Appendix. Limits and scaling of the Čížek–Paldus stability matrices

1. The matrices

Formulas are in atomic units. Take a closed-shell restricted Hartree–Fock (RHF) solution of a spin-free Hamiltonian, with real canonical orbitals φ and orbital energies ε. Indices i, j are occupied, a, b are virtual, and (ia|jb) is the Coulomb integral between the densities φ_iφ_a and φ_jφ_b. On the pairs ia, jb define

D = (ε_a − ε_i)δ_ij δ_ab,  K = (ia|jb),  C = (ij|ab),  X = (ib|ja).

Replace each occupied spin orbital by φ_i + Σ_a z_ia φ_a, keeping its spin, and normalise the determinant. Brillouin's theorem removes the linear energy change. The Slater–Condon rules give the quadratic change z†Az + Re(zᵀBz), with A = D + K − C and B = K − X between equal spins, and A = B = K between opposite spins.

Singlet rotations have equal amplitudes for the two spins, triplet rotations opposite ones. Let u and v be the real and imaginary parts of the α amplitudes. Summing over spin gives 2uᵀ(A + B)u + 2vᵀ(A − B)v, where the spin-adapted matrices are

singlet A + B:  S = D + 4·K − C − X,
triplet A + B:  T = D − C − X,
singlet and triplet A − B:  P = D − C + X.  (1)

A negative root (eigenvalue) of S, T or P means that the energy falls toward real restricted, spin-unrestricted or complex orbitals, respectively.

For ρ = Σ u_ia φ_iφ_a, with Fourier transform ρ(k),

uᵀKu = (1/2π²) ∫ |ρ(k)|² k⁻² d³k ≥ 0.

Hence K = (S − T)/4 is positive semidefinite, and by the variational principle the lowest root of T cannot lie above that of S.

2. Dimensional analysis

Consider two nuclei of charge Z at distance R, a fixed electron number, and a finite basis whose lengths scale as 1/Z. Measuring lengths in units of 1/Z turns the electronic Hamiltonian into Z²(h + H_ee/Z), where the one-electron part h depends on ZR and H_ee is the electron repulsion. Each root is therefore Z² times a function of ZR and 1/Z.

If h has a gap d₀ > 0 between occupied and virtual levels, perturbation theory at fixed ZR gives the lowest root of each matrix as

λ = d₀Z² + d₁Z + O(1).  (2)

Here d₁ is the lowest eigenvalue of the first-order terms, including the Fock shift of D, among the excitations with gap d₀. This solution is thus stable at large Z. For d₁ < 0 the two terms balance at Z = −d₁/d₀.

3. A π-electron model of C₂

Assume two atoms with orthonormal orbitals x₁, y₁ and x₂, y₂ perpendicular to the bond, holding four electrons. The σ electrons form a frozen core. Like orbitals are coupled by a hopping element −t, with t > 0. On each atom

(xx|xx) = U + J,  (xx|yy) = U − J,  (xy|xy) = J.

Orbital densities on different atoms repel with energy V, and the remaining integrals are set to zero. Put W = U − V and assume W, J ≥ 0.

For μ = x, y, symmetry fixes the occupied orbitals p_μ = (μ₁ + μ₂)/√2 and the virtual orbitals q_μ = (μ₁ − μ₂)/√2. Substitution gives

(p_μ p_ν|p_μ′ p_ν′) = (p_μ p_ν|q_μ′ q_ν′) = ½[(U + V)δ_μν δ_μ′ν′ + JQ],
(p_μ q_ν|p_μ′ q_ν′) = ½[Wδ_μν δ_μ′ν′ + JQ],

with Q = δ_μμ′ δ_νν′ + δ_μν′ δ_νμ′ − δ_μν δ_μ′ν′. The two levels have equal Hartree energies and exchange energies that differ by V, so D = 2t + V.

Write μν for the excitation p_μ → q_ν. All the matrices are diagonal in the combinations Σu⁺ (xx + yy), Δu (xx − yy and xy + yx) and Σu⁻ (xy − yx):

      Σu⁺              Δu             Σu⁻
K     W                J              0
C     (U + V)/2 + J    (U + V)/2      (U + V)/2 − J
X     W/2 + J          W/2            J − W/2
T     2t − W − 2J      2t − W         2t
S     2t + 3W − 2J     2t − W + 4J    2t
P     2t               2t             2t − W + 2J

The triplet Σu⁺ root is the lowest of all. For W > 2J the matrix X is indefinite, so P − T = 2X has no fixed sign. The four roots that fall with W are

λ_n = 2t − W − nJ,  (3)

with n = 2 for T(Σu⁺), 0 for T(Δu), −2 for P(Σu⁻) and −4 for S(Δu).

4. Small and large exchange

At J = 0 the four roots (3) coincide, and the lowest roots of S and T are equal. As J grows, the lowest root of S changes symmetry twice. Its distance above the lowest root of T is

6J for W > 4J (singlet Δu),
W + 2J for 2J/3 < W < 4J (singlet Σu⁻),
4W for W < 2J/3 (singlet Σu⁺).

The separation thus closes linearly in both limits, J → 0 and W → 0.

5. Small and large distance

Take the one-centre integrals from a 2p Slater orbital of assumed exponent ζ, with radial density w(r) = (4/3)ζ⁵r⁴exp(−2ζr). Define F_k = ∫∫ w(r)w(r′) r_<^k / r_>^(k+1) dr dr′, where r_< and r_> are the smaller and larger radius. The multipole expansion gives

U = F₀ + F₂/25 = 0.3703 ζ,  J = 3F₂/25 = 0.0211 ζ,

so γ = J/U = 0.0570. Assume further

V = U/√(1 + U²R²),  t = κ/R²,

with an assumed constant κ. At fixed ζR, t scales as ζ² and the repulsions as ζ. Each root then has the form (2), with ζ in place of Z and no remainder.

With s = UR and η = 2κU, equation (3) becomes

λ_n/U = η/s² − f(s) − nγ,  f(s) = 1 − 1/√(1 + s²).  (4)

Putting c = 1 + nγ and expanding f gives

s ≪ 1:  λ_n/U = η/s² − nγ − s²/2 + 3s⁴/8 + O(s⁶),
s ≫ 1:  λ_n/U = −c + 1/s + η/s² − 1/(2s³) + O(s⁻⁵).

The two series meet their common radius of convergence at s = 1, which marks the crossover R = 1/U. Since 4γ < 1, each λ_n falls monotonically from +∞ to the negative limit −cU. It therefore has a single zero s_n, and s₂ < s₀ < s₋₂ < s₋₄.

6. Small and large hopping

The thresholds solve

η = s²[f(s) + nγ].  (5)

For large η this reads η = cs² − s + O(1/s), so

s_n = √(η/c) + 1/(2c) + O(1/√η).  (6)

For small η the sign of n decides the behaviour.

For n = 2, η = 2γs² + s⁴/2 + …, which gives s₂ = √(η/(2γ)) [1 − η/(16γ²) + …].

For n = 0, η = (s⁴/2)(1 − 3s²/4 + …), which gives s₀ = (2η)^(1/4) [1 + (3/16)√(2η) + …].

For n < 0 the bracket in (5) vanishes at s* = √(c⁻² − 1), where its slope is s*c³. Hence s_n = s* + η/(s*c)³ + ….

As the hopping vanishes, both triplet thresholds go to zero distance, while the complex and singlet thresholds of (3) stay finite. The threshold s₂ has two crossovers. The terms 2γs² and s⁴/2 are equal at η ≈ 16γ² = 0.052, below which J dominates over W in driving the instability. The value s₂ = 1 is reached at η = 0.41, above which the large-s series applies.

Solving (5) numerically at γ = 0.0570 gives the four thresholds plotted against η, with the RHF solution stable below the lowest curve, s₂. Toward small η the two triplet thresholds fall as η^(1/2) and η^(1/4) while the complex and singlet thresholds level off at their values of s*, and toward large η all four approach growth as √η. The threshold s₂ passes from √(η/(2γ)) below the first marked crossover to the estimate (6) above the second.

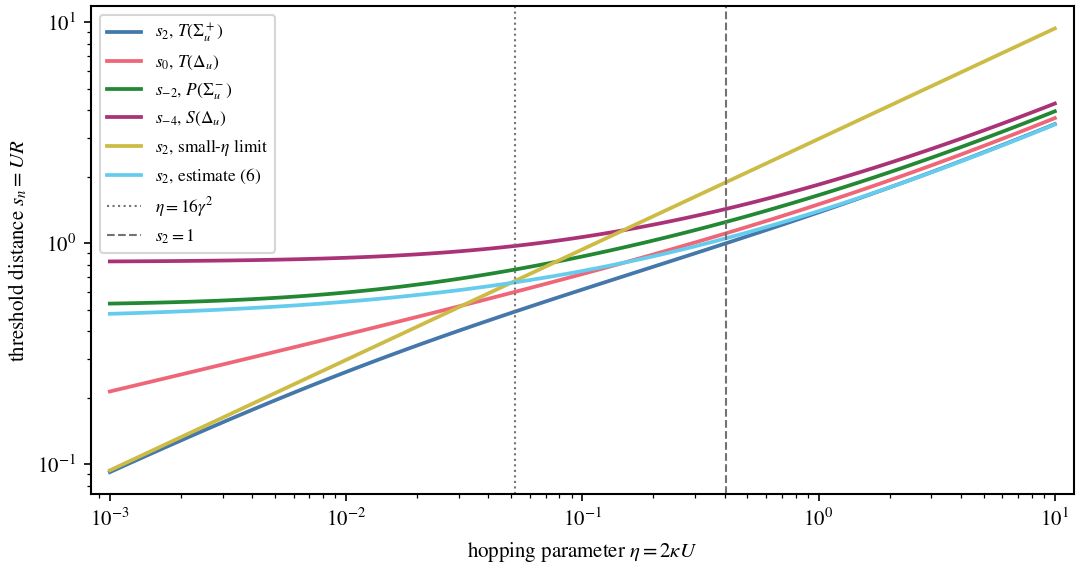

7. Beyond the triplet threshold

Follow the Σu⁺ mode with orbitals p_μ cos θ ± q_μ sin θ, the sign depending on spin. Each atom acquires a spin population n_α − n_β of magnitude m = 2 sin 2θ. The Hartree energy is unchanged. One-centre exchange changes by −(U + 2J) sin²2θ and two-centre exchange by V sin²2θ. With G = W + 2J,

ΔE(θ) = 4t(1 − cos 2θ) − G sin²2θ.

The term in θ² is 4λ₂θ², in agreement with (1). For g = G/(2t) > 1 the minimum lies at cos 2θ = 1/g, where

ΔE = −λ₂²/G = −2t(g − 1)²/g,  m = 2√(1 − g⁻²).  (7)

Near threshold, with δ = g − 1 ≪ 1,

ΔE = −2tδ²(1 − δ + …),  m = 2√(2δ)(1 − 3δ/4 + …).

For g ≫ 1, ΔE = −G + 4t − 4t²/G is ordered in powers of 1/g, and m = 2 − g⁻² + …. The crossover, defined by m² reaching half its limit, is at g = √2.

8. Numbers for the C₂ model

Assume R = 1.25 Å for the equilibrium distance, ζ = 1.6 per bohr and κ = 0.8. All results below belong to this model. Its energies are U = 16.1 eV, J = 0.918 eV, W = 6.75 eV and 2t = 7.80 eV, so s = 1.40 and η = 0.948. The table lists the roots at this distance and the threshold distances s_n/U at fixed ζ and κ.

Root      λ_n (eV)    Threshold from (5) (Å)    Estimate (6) (Å)
T(Σu⁺)    -0.78       1.21                      1.22
T(Δu)     1.05        1.31                      1.32
P(Σu⁻)    2.89        1.45                      1.43
S(Δu)     4.73        1.62                      1.57

The value of η lies above both crossovers of s₂, and (6) reproduces all four thresholds with a largest deviation of 3.1 percent. The assumed distance lies between the first two thresholds, so T has one negative root while S and P are positive definite. Since W/J = 7.35 places the model in the range W > 4J, the lowest root of S is Δu and lies 6J = 5.51 eV above the lowest root of T.

With g = 1.10 the model is on the near-threshold side of g = √2. Equation (7) gives an energy lowering of 71.5 meV and m = 0.835, against m = 0.829 from the two-term expansion. Because g scales as 1/ζ at fixed ζR, contracting orbitals and bond together restores RHF stability once the exponent exceeds gζ = 1.76 per bohr.